Dear colleague,

You want a graded-index silica guide in which a periodic ripple, phase matched to the neighbouring modes of an evenly spaced ladder, finds no partner for the fundamental mode. I have set out the design as a problem with its solution. The profile can be reached by adding one mode to a parabolic guide or by deleting several, and I prove that the two routes give the same mode shapes and spacings.

THE PROBLEM

Take a planar guide, uniform along y, with transverse coordinate X and axis z. I represent the silica by a lossless, isotropic, nonmagnetic model medium with an assumed reference index n₀ = 1.45, so every number below belongs to this model. Light of vacuum wavelength λ = 1.55 µm is polarised along y. Its field is the real part of u(X, z) exp(ikn₀z − iωt), with k = 2π/λ, and its power is proportional to ∫|u|² dX. As a premise, the envelope u obeys the paraxial equation

2ikn₀ ∂u/∂z + ∂²u/∂X² + k²(n² − n₀²)u = 0.   (1)

Write the profile of the refractive index n as

n² = n₀² − V(x)/(kw)²,   x = X/w,   (2)

with an assumed width scale w = 6 µm. This law is taken to hold for all X, with no cladding, and a mode is a square-integrable solution of fixed transverse shape. The starting guide is the parabola V = x².

The ripple adds −2n₀gX cos Kz to n², with an assumed gradient g = 1 m⁻¹. Its wavenumber K equals the difference between neighbouring propagation constants of the parabolic guide, and it runs for M = 20 periods from z = 0. Mode amplitudes are to be found to first order in g, with all the power initially in the fundamental mode.

(a) Find the ripple period and the fraction of the power that the ripple takes out of the fundamental of the parabolic guide.

(b) Let Hₘ be the Hermite polynomial of degree m ≥ 1, let a prime denote d/dx, and define

V_add = x² − 2 − 2(ln Pₘ)″,   Pₘ(x) = i⁻ᵐ Hₘ(ix).   (3)

Show that this profile is regular for even m, find all its modes, and find the degrees of the polynomials that occur in them.

(c) Show that deleting the modes 1, …, m of the parabolic guide gives the same profile up to a constant.

(d) Choose the smallest m for which the profile is regular and the fundamental misses phase matching by at least δ = 12 mm⁻¹. Give the index profile and the propagation constants.

(e) For that guide, bound the power that the ripple takes out of the fundamental. Find the width of this mode, the share of power that it receives from the fundamental of the parabolic guide, and the longest ripple period that is phase matched to it.

THE SOLUTION

(a) The parabolic guide

Measure distance by ζ = z/ℓ, with ℓ = 2kn₀w². Inserting (2) and the ripple into (1) and multiplying by w² gives

i ∂u/∂ζ = [L + f x cos(Kℓζ)]u,   L = −d²/dx² + V(x),   (4)

where f = 2n₀gk²w³ is a pure number. Your data give k = 4.05 µm⁻¹, (kw)² = 591.6, ℓ = 423.2 µm and f = 0.0103.

Without the ripple, an eigenfunction of L with eigenvalue ε, which I call its level, varies as exp(−iεζ). Its propagation constant is therefore

β = kn₀ − ε/ℓ.   (5)

The fundamental mode has the lowest level and hence the largest β.

I fix the Hermite polynomials by Σ Hₙ(x) tⁿ/n! = exp(2xt − t²), where n as a mode label or summation index runs over 0, 1, 2, …. They satisfy Hₙ₊₁ = 2xHₙ − Hₙ′ and Hₙ″ − 2xHₙ′ + 2nHₙ = 0. For V = x² the operator, L_par, is that of the harmonic oscillator, with levels and normalised modes

εₙ = 2n + 1,   ψₙ = cₙ Hₙ(x) exp(−x²/2),   cₙ = 1/√(2ⁿ n! √π).   (6)

Neighbouring propagation constants differ by 2/ℓ. Thus K = 2/ℓ = 4.73 mm⁻¹, the ripple period is Λ = 2π/K = πℓ = 1.33 mm, and the rippled section is MΛ = 26.6 mm long. In (4) the ripple becomes f x cos 2ζ, and the section ends at ζ = Mπ.

For any of our guides, expand u in its real orthonormal modes, with amplitudes aⱼ(ζ) exp(−iεⱼζ). Write ⟨v|v̄⟩ for the integral over x of the product of two real functions v and v̄. Let ξⱼ be the integral of x times mode j times the fundamental, and let Δⱼ be the height of level j above the fundamental level. Projecting (4) on mode j, with the unperturbed fundamental in the ripple term, gives i daⱼ/dζ = f ξⱼ cos 2ζ exp(iΔⱼζ). Hence

aⱼ = −i f ξⱼ J(Δⱼ, ζ),   J(Δ, ζ) = ∫ cos 2s exp(iΔs) ds,   (7)

with s running from 0 to ζ. The fraction of the power transferred is η = Σ|aⱼ|², summed over all modes other than the fundamental.

In the parabolic guide xψ₀ = ψ₁/√2, so the single mode reached in first order is ψ₁, with ξ₁ = 1/√2 and Δ₁ = 2. Here J(2, ζ) = ζ/2 + [exp(4iζ) − 1]/(8i), which equals Mπ/2 at the end of the section. Therefore

η_par = f²M²π²/8 = 0.0523.   (8)

The growth as M² comes from the phase matching Δ₁ = 2.

(b) Adding one mode

Replacing x by ix and t by t/i in the generating function gives

Σ Pₘ(x) tᵐ/m! = exp(2xt + t²),
Pₘ = m! Σ (2x)ᵐ⁻²ʲ/[j! (m − 2j)!],   (9)

where the first sum runs over m ≥ 0 and the second over the integers 0 ≤ j ≤ m/2. All the coefficients in the second sum are positive. For even m, Pₘ is an even polynomial with a positive constant term, so it has no real zero and V_add is regular. For odd m it has a simple zero at x = 0, and V_add diverges there as 2/x². From here on the design uses even m.

The Hermite equation turns into Pₘ″ + 2xPₘ′ − 2mPₘ = 0. The positive function φ = Pₘ exp(x²/2) then satisfies φ″ = (x² + 2m + 1)φ, that is,

L_par φ = ε_F φ,   ε_F = −2m − 1.   (10)

It grows at large |x| and is not a mode, but it serves as the seed of a Darboux transformation. Put S = φ′/φ = x + Pₘ′/Pₘ and define the mutually adjoint operators

A = −d/dx + S,   A† = d/dx + S.

Multiplying out gives A†A = −d²/dx² + S² + S′ and AA† = −d²/dx² + S² − S′. Now S² + S′ = φ″/φ = x² − ε_F, and x² − 2S′ is the V_add of (3). Writing L_add for the operator with this profile, we have

A†A = L_par − ε_F,   AA† = L_add − ε_F.   (11)

It follows that L_add A = A L_par and A† L_add = L_par A†. The first relation makes Aψₙ an eigenfunction of L_add with level 2n + 1. By (11) its squared norm is 2n + 1 − ε_F, so the normalised ladder modes of the new guide are

χₙ = Aψₙ/√Δₙ,   Δₙ = 2(n + m + 1).   (12)

One further mode solves A†χ = 0. This first-order equation has the solution 1/φ, which is square-integrable because Pₘ has no real zero. With a positive normalising constant C,

χ_F = C exp(−x²/2)/Pₘ,   (13)

and (11) shows that its level is ε_F. It is the new fundamental, and the Δₙ of (12) are the heights of the ladder levels above it, as (7) requires.

To see that no mode has been missed, note that V_add − x² is bounded. The spectrum of L_add is therefore discrete and nondegenerate, and its modes form a complete set. Let χ be any of them, with level ε. By (11), A†χ has the finite squared norm (ε − ε_F)⟨χ|χ⟩. Either A†χ vanishes, and χ is proportional to χ_F, or A†χ is a mode of L_par with the same level, and ε is one of the numbers 2n + 1. The whole spectrum is thus

ε = −2m − 1 and ε = 1, 3, 5, ….   (14)

For the explicit shapes, apply A to (6) and use the recurrence for Hₙ₊₁:

χₙ = (cₙ/√Δₙ) Yₙ₊ₘ₊₁ exp(−x²/2)/Pₘ,
Yₙ₊ₘ₊₁ = PₘHₙ₊₁ + Pₘ′Hₙ.   (15)

The first term of Yₙ₊ₘ₊₁ has degree n + m + 1 and the second has degree n + m − 1, so the subscript is the degree. The fundamental (13) has the same form with Y₀ = 1. The degrees that occur are

ν = 0, m + 1, m + 2, …,

and the mode of degree ν has the level 2ν − 2m − 1. The m degrees 1, …, m are missing. Because the modes are orthogonal and complete, the polynomials Y_ν are orthogonal and complete for the weight exp(−x²)/Pₘ² on the real line, despite the gap in their degrees. They are the exceptional Hermite polynomials belonging to this seed.

(c) Deleting m modes

Let W denote the Wronskian, the determinant whose rows hold the listed functions and their successive derivatives. For the oscillator, the Krein–Adler theorem concerns a finite set of mode labels j such that the product of the factors n − j over the set is nonnegative for every n = 0, 1, 2, …. It states that subtracting 2(ln|W|)″ from x², with W formed from those modes, gives a regular profile with the same levels except the chosen ones. A surviving mode ψ_ν becomes the Wronskian with ψ_ν appended, divided by W.

For the set 1, …, m the product is zero when 1 ≤ n ≤ m, positive when n > m, and equal to (−1)ᵐ m! when n = 0. The condition is again that m be even. A common factor of m functions comes out of their Wronskian to the power m, so W(ψ₁, …, ψₘ) is a constant times exp(−mx²/2) W(H₁, …, Hₘ). The profile after deletion is therefore

V_del = x² + 2m − 2[ln W(H₁, …, Hₘ)]″,   (16)

with the levels 1 and 2m + 3, 2m + 5, ….

To evaluate the Wronskian for any m, set hⱼ = Hⱼ/(2ʲ j!), with hⱼ = 0 for negative j. Then

G(t) = Σ hⱼ tʲ = exp(xt − t²/4),

and differentiation with respect to x gives hⱼ′ = hⱼ₋₁. The determinant Dₘ = W(h₁, …, hₘ) consequently has hⱼ₋ᵣ₊₁ in row r and column j. Its first row is h₁, …, hₘ, the entries just below the diagonal are h₀ = 1, and all entries below those vanish.

Expand along the first row. Striking out that row and column j leaves a block-triangular matrix. One diagonal block is triangular, of size j − 1, with ones on its diagonal, and the other is the matrix of Dₘ₋ⱼ. With D₀ = 1 this gives

Dₘ = h₁Dₘ₋₁ − h₂Dₘ₋₂ + … + (−1)ᵐ⁻¹ hₘD₀.

These relations say that every positive power of t cancels in the product of G(−t) and Σ Dₘ tᵐ. Hence

Σ Dₘ tᵐ = 1/G(−t) = exp(xt + t²/4).

Comparison with (9), taken at t/2, yields Dₘ = Pₘ/(2ᵐ m!). Restoring the factors 2ʲ j! of the columns, we obtain

W(H₁, …, Hₘ) = Bₘ Pₘ,   Bₘ = Π 2ʲ j!,   (17)

where the product runs over j = 1, …, m − 1. For m = 2, for example, W(2x, 4x² − 2) = 8x² + 4 = 2P₂.

The constant Bₘ drops out of the logarithmic derivative in (16), and comparison with (3) leaves

V_add = V_del − (2m + 2).   (18)

This is the equivalence of the two routes. Lowering the levels 1, 2m + 3, 2m + 5, … by 2m + 2 reproduces (14). The two operators differ by a constant, so they have the same modes. The survivor of ψ_ν has the lowered level 2ν − 2m − 1, which identifies it with the mode of degree ν in part (b). Thus W(H₁, …, Hₘ, H_ν) is proportional to Y_ν, and the missing degrees are the labels of the deleted modes.

By (2) and (5), the guide made by deletion has n² smaller by (2m + 2)/(kw)² at every X, and every β smaller by (2m + 2)/ℓ. Differences of propagation constants and the coupling integrals ξ are the same in both guides, so you may take either profile for the phase mismatch.

(d) The design

By (5) and (12), the fundamental lies above ladder mode n in propagation constant by

β_F − βₙ = Δₙ/ℓ = (n + m + 1)K.   (19)

The ripple supplies K, so the smallest mismatch, that with χ₀, is mK. Neighbouring ladder modes still differ by K, which leaves the fundamental as the one mode without a phase-matched partner.

Your requirement mK ≥ δ means m ≥ δ/K = 2.54. The integer m = 3 would meet it but gives a singular profile, so the answer is m = 4. The gap in propagation constant is then (m + 1)K = 23.6 mm⁻¹, and the mismatch is mK = 18.9 mm⁻¹.

From (9), P₄ = 16x⁴ + 48x² + 12, and (17) gives W(H₁, H₂, H₃, H₄) = 768 P₄. Carrying out the differentiation in (3),

V_add = x² − 2 + 16(8x⁶ + 12x⁴ + 18x² − 9)/(4x⁴ + 12x² + 3)².   (20)

On the axis V_add = −18, and far from it V_add − x² tends to −2. The profile is even in X, and (2) gives the following values of n − n₀.

X (µm)     parabolic guide     guide with the added mode
0     0     0.0105
1.50     −3.64 × 10⁻⁵     0.00626
3     −1.46 × 10⁻⁴     0.00188
6     −5.83 × 10⁻⁴     −1.66 × 10⁻⁴
12     −0.00233     −0.00171
18     −0.00526     −0.00443

The first four modes follow from (14) and (5), with β/k as the effective index.

mode     degree ν     level ε     β − kn₀ (mm⁻¹)     β/k
χ_F     0     −9     21.3     1.45525
χ₀     5     1     −2.36     1.44942
χ₁     6     3     −7.09     1.44825
χ₂     7     5     −11.8     1.44709

The degrees 1, 2, 3 and 4 are absent. If you take the guide made by deleting those four modes instead, n² is lower throughout by 0.0169, and each β is lower by 23.6 mm⁻¹. Its index on the axis is n₀ + 0.00466, and its fundamental has the same propagation constant as the fundamental of the parabolic guide.

Compared with the parabolic guide, the guide with the added mode (m = 4) has a narrow central peak of height 0.0105 in n − n₀, as the plot of both profiles for w = 6 µm and λ = 1.55 µm shows. The horizontal lines mark β/k − n₀ for its first four modes. The ladder modes χ₀, χ₁ and χ₂ keep the evenly spaced values of the parabolic guide, while χ_F lies within the peak, five ladder spacings above χ₀, where the ripple bridges only one.

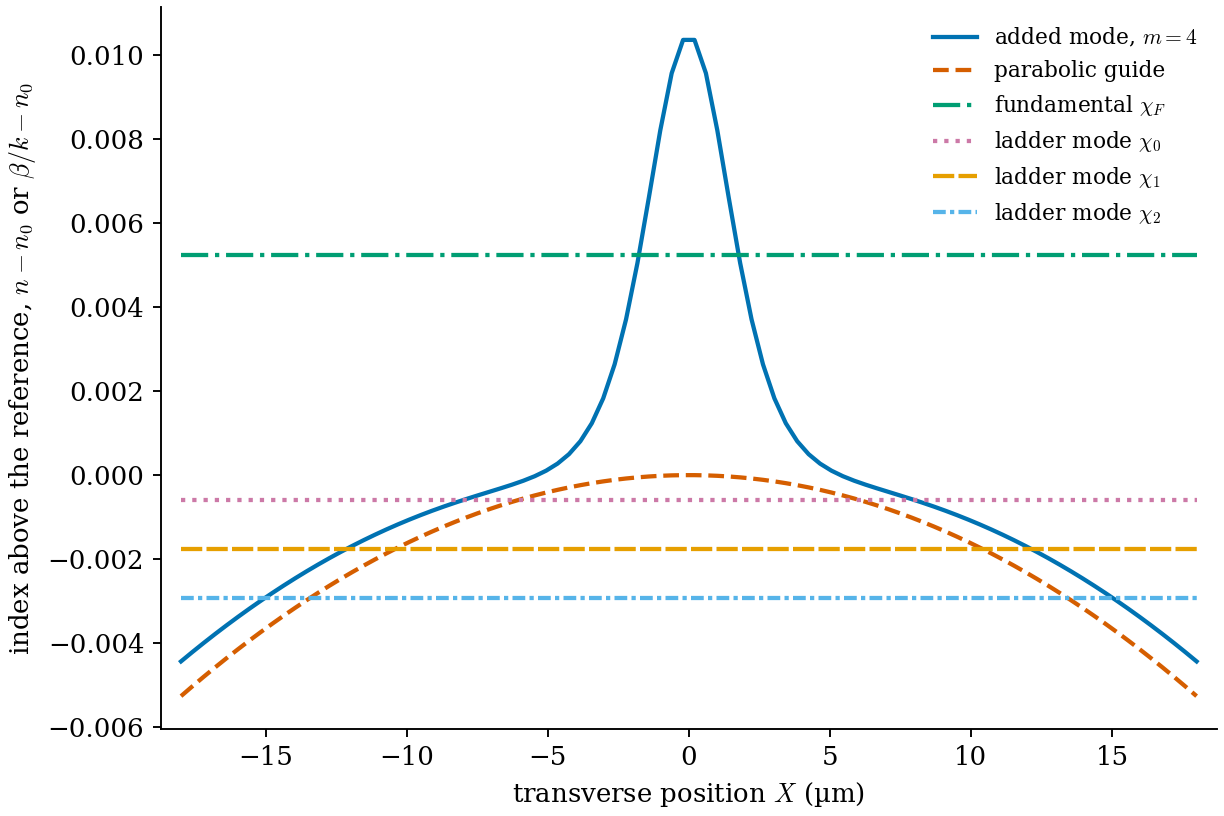

(e) What the ripple does to the new fundamental

The factorisation also gives the coupling integrals. Since A†χ_F = 0, the product rule yields A†(xχ_F) = χ_F. Moving A to the other side of the integral, we find

ξₙ = ⟨Aψₙ|xχ_F⟩/√Δₙ = σₙ/√Δₙ,   σₙ = ⟨ψₙ|χ_F⟩.   (21)

The σₙ are the expansion coefficients of the new fundamental in the modes of the parabolic guide. They vanish for odd n because χ_F is even, and Parseval's theorem gives Σ σₙ² = 1.

All the Δₙ exceed 2, and for Δ > 2 the integral in (7) is

J = [exp(i(Δ + 2)ζ) − 1]/[2i(Δ + 2)] + [exp(i(Δ − 2)ζ) − 1]/[2i(Δ − 2)].   (22)

Each numerator has modulus at most 2, so |J| ≤ 1/(Δ + 2) + 1/(Δ − 2) = 2Δ/(Δ² − 4). Together with (21) this gives

η = f² Σ σₙ² |J(Δₙ, ζ)|²/Δₙ ≤ f² Σ σₙ² 4Δₙ/(Δₙ² − 4)².

The function Δ/(Δ² − 4)² has the derivative −(3Δ² + 4)/(Δ² − 4)³, which is negative for Δ > 2. We may therefore replace every Δₙ in the bound by the smallest, Δ₀ = 2(m + 1), for which Δ₀² − 4 = 4m(m + 2). The remaining sum is Σ σₙ² = 1, and so

η ≤ f²(m + 1)/[2m²(m + 2)²].   (23)

For amplitudes taken to first order in g, this bound holds at every position along the ripple and does not contain M. With m = 4 it is η ≤ 4.60 × 10⁻⁷, smaller than the transfer (8) in the parabolic guide by a factor of 1.14 × 10⁵. Moreover, for even n and even m both Δₙ + 2 and Δₙ − 2 are multiples of 4. By (22), the first-order amplitudes then return to zero whenever ζ is a multiple of π/2, that is, every Λ/2 = 0.665 mm.

The same coefficients limit the width of the mode. The function xχ_F is odd and has no component along χ_F, so completeness and (21) give

⟨χ_F|x²χ_F⟩ = Σ σₙ²/Δₙ ≤ 1/(2m + 2).   (24)

The root-mean-square width of the intensity is therefore at most w/√(2m + 2), or 1.90 µm for m = 4. Numerical integration of (13) gives C = 14.7 and a width of 1.80 µm. The fundamental of the parabolic guide has the larger width w/√2 = 4.24 µm.

If you launch that parabolic-guide mode, u = ψ₀ at z = 0, its amplitude in the new fundamental is σ₀. Numerical integration gives σ₀ = 0.859, so the fundamental receives a fraction σ₀² = 0.737 of the power. The remaining 0.263 enters the ladder modes. To realise the initial condition behind (23), you must launch the shape (13) itself.

Finally, (19) shows that the smallest ripple wavenumber that is phase matched to the new fundamental is (m + 1)K. The longest such period is Λ/(m + 1) = 266 µm. For a ripple of this period, with the same gradient and total length, cos 2s in (7) is replaced by cos Δ₀s. At ζ = Mπ the integral is Mπ/2 for n = 0, and it vanishes for every other n because Δₙ + Δ₀ and Δₙ − Δ₀ are then nonzero even integers. With ξ₀ from (21), the fraction transferred is

η = f²σ₀²M²π²/(4Δ₀) = η_par σ₀²/(m + 1) = 0.00771.

To first order in the amplitudes, your m = 4 guide thus loses at most 4.60 × 10⁻⁷ of the power in its fundamental to the ripple of period 1.33 mm, and it loses 0.00771 to an equally strong and equally long ripple of period 266 µm.